\section*{Linde--Norbury rule from screened-charge scattering}

\subsection*{Statement}

A monatomic metal of atomic density $n_a$ has $Z_h$ conduction electrons per atom, so that $n=Z_h n_a$. A density $n_i=x\,n_a$ of its atoms is replaced by solute atoms of valence $Z_s$, and $\Delta Z=Z_s-Z_h$ denotes the excess ionic charge in units of $e$. Under premises P1--P5 below, the residual resistivity due to the solute is
\begin{equation}
\Delta\rho=\frac{m v_F n_i}{n e^2}\,2\pi\left(\frac{\Delta Z\,e^2}{4\pi\varepsilon_0 m v_F^2}\right)^2 G(y),
\label{eq:main}
\end{equation}
\begin{equation}
G(y)=\ln(1+y)-\frac{y}{1+y},\qquad y=\frac{4k_F^2}{q^2}=\pi a_0k_F .
\label{eq:G}
\end{equation}
Here $k_F$ is the Fermi wavenumber, $v_F=\hbar k_F/m$ the Fermi velocity, $q$ the Thomas--Fermi wavenumber and $a_0=4\pi\varepsilon_0\hbar^2/(me^2)$ the Bohr radius. For one atomic per cent of solute, $x=1/100$, this reads
\begin{equation}
\Delta\rho_{1\%}=b\,(\Delta Z)^2,\qquad
b=\frac{1}{100}\,\frac{h}{Z_h e^2a_0^2k_F^3}\,G(\pi a_0k_F).
\label{eq:b}
\end{equation}
The coefficient $b$ depends on the host alone. If the solute atoms carry in addition a perturbation that averages to zero over the solute sites and whose mean square is the same for all solutes compared, the law becomes
\begin{equation}
\Delta\rho_{1\%}=a+b\,(\Delta Z)^2,\qquad a\ge 0,
\label{eq:ab}
\end{equation}
with $a$ given by equation \eqref{eq:a}. The screened excess charge by itself gives $a=0$.

\subsection*{Premises and conventions}

SI units are used, $e>0$, and an electron has charge $-e$. The Fourier transform of a potential energy is $\tilde U(\mathbf K)=\int U(\mathbf r)\,e^{-i\mathbf K\cdot\mathbf r}\,d^3r$. The density of states $D$ counts both spins and refers to unit volume.

\begin{itemize}
\item[P1.] The conduction electrons are free, with energy $\epsilon=\hbar^2k^2/(2m)$ and the free-electron mass $m$. The host ions form a uniform positive background, which does not scatter.
\item[P2.] The temperature is zero, and the solute atoms are the sole scatterers. They are rigid and leave the electron spin unchanged.
\item[P3.] The solute positions are independent and uniformly distributed. The resistivity is kept to first order in $x$, so $n$, $k_F$ and $q$ take their host values.
\item[P4.] The electrons screen the excess charge according to the linearised Thomas--Fermi equation.
\item[P5.] Scattering is treated in the first Born approximation, and the current to first order in the electric field.
\end{itemize}

\subsection*{Proof}

\paragraph{Step 1: the screened potential.}
Filling the Fermi sphere with two spin states per wavevector gives $n=k_F^3/(3\pi^2)$. Division of $dn/dk_F$ by $d\epsilon/dk$ at $k_F$ gives
\begin{equation}
D(E_F)=\frac{k_F^2/\pi^2}{\hbar^2k_F/m}=\frac{mk_F}{\pi^2\hbar^2}.
\label{eq:dos}
\end{equation}
Let $\phi$ be the electrostatic potential around a solute atom at the origin. In equilibrium the local Fermi energy minus $e\phi$ is constant in space. The local Fermi energy therefore rises by $e\phi$, and to first order the electron density rises by $\delta n=D(E_F)\,e\phi$. Poisson's equation becomes
\begin{equation}
\nabla^2\phi=-\frac{\Delta Z\,e\,\delta(\mathbf r)-e\,\delta n}{\varepsilon_0}
=q^2\phi-\frac{\Delta Z\,e}{\varepsilon_0}\,\delta(\mathbf r),\qquad
q^2=\frac{e^2D(E_F)}{\varepsilon_0}.
\label{eq:poisson}
\end{equation}
The solution that vanishes at infinity is
\begin{equation}
\phi(r)=\frac{\Delta Z\,e}{4\pi\varepsilon_0 r}\,e^{-qr}.
\label{eq:phi}
\end{equation}
For $r>0$ one has $\nabla^2\phi=r^{-1}d^2(r\phi)/dr^2=q^2\phi$, and for $r\to0$ the potential approaches that of the point charge $\Delta Z\,e$, which supplies the delta function. The screening cloud contains
\begin{equation}
\int\delta n\,d^3r=\Delta Z\int_0^\infty q^2r\,e^{-qr}\,dr=\Delta Z
\label{eq:cloud}
\end{equation}
electrons, so the solute atom with its cloud is neutral.

Insertion of \eqref{eq:dos} into the definition of $q$, together with $me^2/(\varepsilon_0\hbar^2)=4\pi/a_0$, gives
\begin{equation}
q^2=\frac{4k_F}{\pi a_0},\qquad \frac{4k_F^2}{q^2}=\pi a_0k_F ,
\label{eq:q}
\end{equation}
which is the second form of $y$ in \eqref{eq:G}.

The potential energy of an electron is $U=-e\phi$. Integration over the angles of $\mathbf r$ leaves
\begin{equation}
\tilde U(K)=-\frac{\Delta Z\,e^2}{4\pi\varepsilon_0}\,\frac{4\pi}{K}\int_0^\infty e^{-qr}\sin(Kr)\,dr
=-\frac{\Delta Z\,e^2}{\varepsilon_0(K^2+q^2)} .
\label{eq:UK}
\end{equation}

\paragraph{Step 2: the transition rate.}
The electrons occupy plane waves in a periodic box of volume $V$ with $N_i=n_iV$ solute atoms at positions $\mathbf R_j$. With $\mathbf K=\mathbf k'-\mathbf k$ the matrix element is $V^{-1}\tilde U(K)\sum_j e^{-i\mathbf K\cdot\mathbf R_j}$. For $\mathbf K\neq0$ the average of $e^{-i\mathbf K\cdot\mathbf R_j}$ over the box vanishes. In the squared sum the products of different atoms therefore average to zero, and the $N_i$ diagonal terms remain. Fermi's golden rule gives the rate
\begin{equation}
W(\mathbf k,\mathbf k')=\frac{2\pi}{\hbar}\,\frac{N_i}{V^2}\,|\tilde U(K)|^2\,\delta(\epsilon_{k'}-\epsilon_k).
\label{eq:W}
\end{equation}
It is symmetric in $\mathbf k$ and $\mathbf k'$ and depends on direction through the scattering angle $\theta$ alone. The term $\mathbf K=0$ leaves the state unchanged and drops out of the collision integral.

\paragraph{Step 3: solution of the Boltzmann equation.}
The exclusion principle enters through $f'(1-f)-f(1-f')=f'-f$, where $f'=f(\mathbf k')$, because $W$ is symmetric. Write $f=f_0+g$, with $f_0$ the Fermi function and $g$ of first order in the field $\mathbf E$. The part $f_0$ depends on energy alone and cancels in elastic collisions. With the force $-e\mathbf E$ and $\nabla_{\mathbf k}f_0=\hbar\mathbf v\,f_0'(\epsilon)$, the steady state obeys
\begin{equation}
-e\,\mathbf E\cdot\mathbf v\,f_0'(\epsilon)=\sum_{\mathbf k'}W(\mathbf k,\mathbf k')\,[g(\mathbf k')-g(\mathbf k)].
\label{eq:BTE}
\end{equation}
Try $g=e\tau\,\mathbf E\cdot\mathbf v\,f_0'(\epsilon)$ with $\tau$ a function of energy. The energy, and with it $\tau$, $f_0'$ and $|\mathbf v|$, is the same before and after a collision. At fixed $\theta$ the average of $\mathbf v'$ over the azimuth around $\mathbf v$ is $\mathbf v\cos\theta$, since the transverse components average to zero. The right-hand side becomes
\begin{equation}
-e\tau\,\mathbf E\cdot\mathbf v\,f_0'(\epsilon)\sum_{\mathbf k'}W(\mathbf k,\mathbf k')(1-\cos\theta),
\end{equation}
and equation \eqref{eq:BTE} is satisfied if
\begin{equation}
\frac1\tau=\sum_{\mathbf k'}W(\mathbf k,\mathbf k')(1-\cos\theta).
\label{eq:tau}
\end{equation}
Two solutions of \eqref{eq:BTE} differ by a function $d(\mathbf k)$ for which the collision sum vanishes. Multiplying that sum by $d(\mathbf k)$, summing over $\mathbf k$ and using the symmetry of $W$ gives $\sum_{\mathbf k,\mathbf k'}W\,[d(\mathbf k')-d(\mathbf k)]^2=0$. Since $\tilde U(K)$ in \eqref{eq:UK} is nonzero at every angle when $\Delta Z\neq0$, $d$ is constant on each energy shell and carries no current. The current is thus fixed by the trial solution.

\paragraph{Step 4: the resistivity.}
The current density is $-e$ times the velocity summed over the occupied states of unit volume. At zero temperature $-f_0'(\epsilon)=\delta(\epsilon-E_F)$, and the angular average of $\mathbf v(\mathbf v\cdot\mathbf E)$ is $v^2\mathbf E/3$. Hence
\begin{equation}
\mathbf j=-e\int\frac{2\,d^3k}{(2\pi)^3}\,\mathbf v\,g
=e^2\tau\,\frac{D(E_F)\,v_F^2}{3}\,\mathbf E=\frac{ne^2\tau}{m}\,\mathbf E .
\label{eq:j}
\end{equation}
The last form follows from \eqref{eq:dos}, since $D(E_F)v_F^2/3=k_F^3/(3\pi^2m)=n/m$. From here on $\tau$ is taken at $E_F$, and $\Delta\rho=m/(ne^2\tau)$.

\paragraph{Step 5: the transport cross section.}
In \eqref{eq:tau} the sum over $\mathbf k'$ at fixed spin is $V(2\pi)^{-3}\int k'^2dk'\,d\Omega$. The delta function gives $\int k'^2\,\delta(\epsilon_{k'}-E_F)\,dk'=mk_F/\hbar^2$. With $n_i=N_i/V$,
\begin{equation}
\frac1\tau=n_i\,\frac{mk_F}{4\pi^2\hbar^3}\int|\tilde U(K)|^2(1-\cos\theta)\,d\Omega=n_iv_F\sigma_{\rm tr},
\label{eq:rate}
\end{equation}
\begin{equation}
\sigma_{\rm tr}=2\pi\left(\frac{m}{2\pi\hbar^2}\right)^2\int_0^\pi|\tilde U(K)|^2(1-\cos\theta)\sin\theta\,d\theta .
\label{eq:sigma}
\end{equation}
On the Fermi sphere $K=2k_F\sin(\theta/2)$, so $K^2=2k_F^2(1-\cos\theta)$. Put $w=K^2/q^2$. Then $1-\cos\theta=q^2w/(2k_F^2)$, $\sin\theta\,d\theta=q^2\,dw/(2k_F^2)$, and $w$ runs from $0$ to $y=4k_F^2/q^2$. The angular integral of \eqref{eq:UK} is
\begin{equation}
\int_0^\pi\frac{(1-\cos\theta)\sin\theta\,d\theta}{(K^2+q^2)^2}
=\frac{1}{4k_F^4}\int_0^y\frac{w\,dw}{(1+w)^2}=\frac{G(y)}{4k_F^4}.
\label{eq:angle}
\end{equation}
The last integral follows from $w/(1+w)^2=1/(1+w)-1/(1+w)^2$, whose two parts integrate to $\ln(1+y)$ and $y/(1+y)$. Therefore
\begin{equation}
\sigma_{\rm tr}=2\pi\left(\frac{m\,\Delta Z\,e^2}{2\pi\varepsilon_0\hbar^2}\right)^2\frac{G(y)}{4k_F^4}
=2\pi\left(\frac{\Delta Z\,e^2}{4\pi\varepsilon_0mv_F^2}\right)^2G(y),
\label{eq:sigmafinal}
\end{equation}
where $\hbar k_F=mv_F$ was used. Inserting $1/\tau=n_iv_F\sigma_{\rm tr}$ into $\Delta\rho=m/(ne^2\tau)$ gives \eqref{eq:main}.

\paragraph{Step 6: resistivity per atomic per cent.}
The definition of $a_0$ gives $e^2/(4\pi\varepsilon_0mv_F^2)=1/(a_0k_F^2)$. With $n_i/n=x/Z_h$ and $mv_F=\hbar k_F$, equation \eqref{eq:main} becomes
\begin{equation}
\Delta\rho=\frac{\hbar k_F}{e^2}\,\frac{x}{Z_h}\,\frac{2\pi(\Delta Z)^2}{a_0^2k_F^4}\,G(y)
=\frac{h}{e^2}\,\frac{x\,(\Delta Z)^2}{Z_h\,a_0^2k_F^3}\,G(\pi a_0k_F).
\label{eq:compact}
\end{equation}
Setting $x=1/100$ gives \eqref{eq:b}. The solute enters through $(\Delta Z)^2$ alone, so solutes with excess charges $+\Delta Z$ and $-\Delta Z$ have equal resistivities in this approximation.

\subsection*{The constant term}

Let the potential energy at solute atom $j$ be $\Delta Z\,u+w_j$. Here $\tilde u(K)=-e^2/[\varepsilon_0(K^2+q^2)]$ belongs to a unit excess charge, and $w_j$ is a further spherically symmetric potential energy that varies from site to site independently of the positions. Both transforms are real. Products of different atoms again average to zero, and $|\tilde U|^2$ in \eqref{eq:W} is replaced by the site average
\begin{equation}
\langle(\Delta Z\,\tilde u+\tilde w)^2\rangle
=(\Delta Z)^2\tilde u^2+2\,\Delta Z\,\tilde u\,\langle\tilde w\rangle+\langle\tilde w^2\rangle .
\label{eq:cross}
\end{equation}
If $\langle\tilde w\rangle=0$ at every $K$, the linear term vanishes. The first term reproduces $b(\Delta Z)^2$. The last term contributes, through \eqref{eq:rate} with $n_i=n_a/100$,
\begin{equation}
a=\frac{1}{100}\,\frac{mv_F}{Z_he^2}\,2\pi\left(\frac{m}{2\pi\hbar^2}\right)^2\int_0^\pi\langle\tilde w^2\rangle(1-\cos\theta)\sin\theta\,d\theta\ \ge\ 0 .
\label{eq:a}
\end{equation}
This $a$ is common to all solutes that share the same $\langle\tilde w^2\rangle$, which proves \eqref{eq:ab}. If $\langle\tilde w\rangle$ does not vanish, \eqref{eq:cross} can add a term linear in $\Delta Z$.

\subsection*{A necessary condition for the Born premise}

The Born scattering amplitude is $f(\theta)=-m\tilde U(K)/(2\pi\hbar^2)=2\Delta Z/[a_0(K^2+q^2)]$. Its isotropic part is $f_0=\frac12\int_0^\pi f\sin\theta\,d\theta$. With $s=1-\cos\theta$,
\begin{equation}
k_Ff_0=\frac{k_F}{2}\int_0^2\frac{2\,\Delta Z\,ds}{a_0(2k_F^2s+q^2)}
=\frac{\Delta Z\,\ln(1+y)}{2a_0k_F}.
\label{eq:unit}
\end{equation}
For elastic scattering by a real central potential, the full isotropic amplitude is $e^{i\delta_0}\sin\delta_0/k_F$ with a real phase shift $\delta_0$, so its product with $k_F$ has modulus at most 1. A Born amplitude with $|k_Ff_0|>1$ therefore differs from the full amplitude of the same potential. The Born premise requires
\begin{equation}
|\Delta Z|\le\frac{2a_0k_F}{\ln(1+y)} .
\label{eq:cond}
\end{equation}

\subsection*{Illustration: In and Sn in Au}

The calculation treats a model of this alloy pair. The host is given an assumed valence $Z_h=$ 1 and an assumed atomic density of 6 × 10²² cm$^{-3}$. The solutes are given the assumed valences 3 for In and 4 for Sn, hence $\Delta Z=2$ and $\Delta Z=3$. The solute content is 1 atomic per cent in each alloy, and $a=0$.

From $k_F=(3\pi^2n)^{1/3}$ the Fermi wavenumber is 12.1 nm$^{-1}$, and the Fermi velocity is 1.40 × 10⁶ m/s. The Thomas--Fermi wavenumber is $q=$ 17.1 nm$^{-1}$. These give $y=$ 2.01 and $G(y)=$ 0.435. Equation \eqref{eq:b} then yields $b=$ 2.26 $\mu\Omega\,$cm per atomic per cent. The two solutes follow by multiplication with $(\Delta Z)^2$:

\begin{center}
\begin{tabular}{lccc}
Solute & $\Delta Z$ & $\Delta\rho_{1\%}$ ($\mu\Omega\,$cm) & $k_Ff_0$ (Born)\\
\hline
In & 2 & 9.03 & 1.72\\
Sn & 3 & 20.3 & 2.58
\end{tabular}
\end{center}

The ratio of the resistivities is $9/4$, as the quadratic law requires. Condition \eqref{eq:cond} reads $|\Delta Z|\le$ 1.16 for this host, and both solutes violate it. The tabulated resistivities are therefore values of the Born expression \eqref{eq:b} for the model, and do not represent the full scattering by the same screened potential.

The parabola crosses the limit $\Delta Z=$ 1.16 well before it reaches the values for In and Sn. It shows $\Delta\rho_{1\%}$ from equation \eqref{eq:b} against $\Delta Z$, taken as continuous, for the host with $Z_h=$ 1 and $n_a=$ 6 × 10²² cm$^{-3}$, with $a=0$. To the right of the vertical line condition \eqref{eq:cond} is violated.

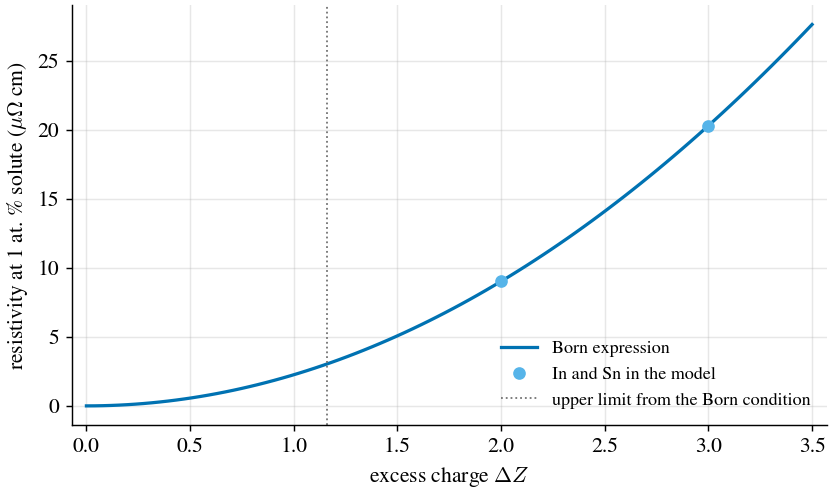

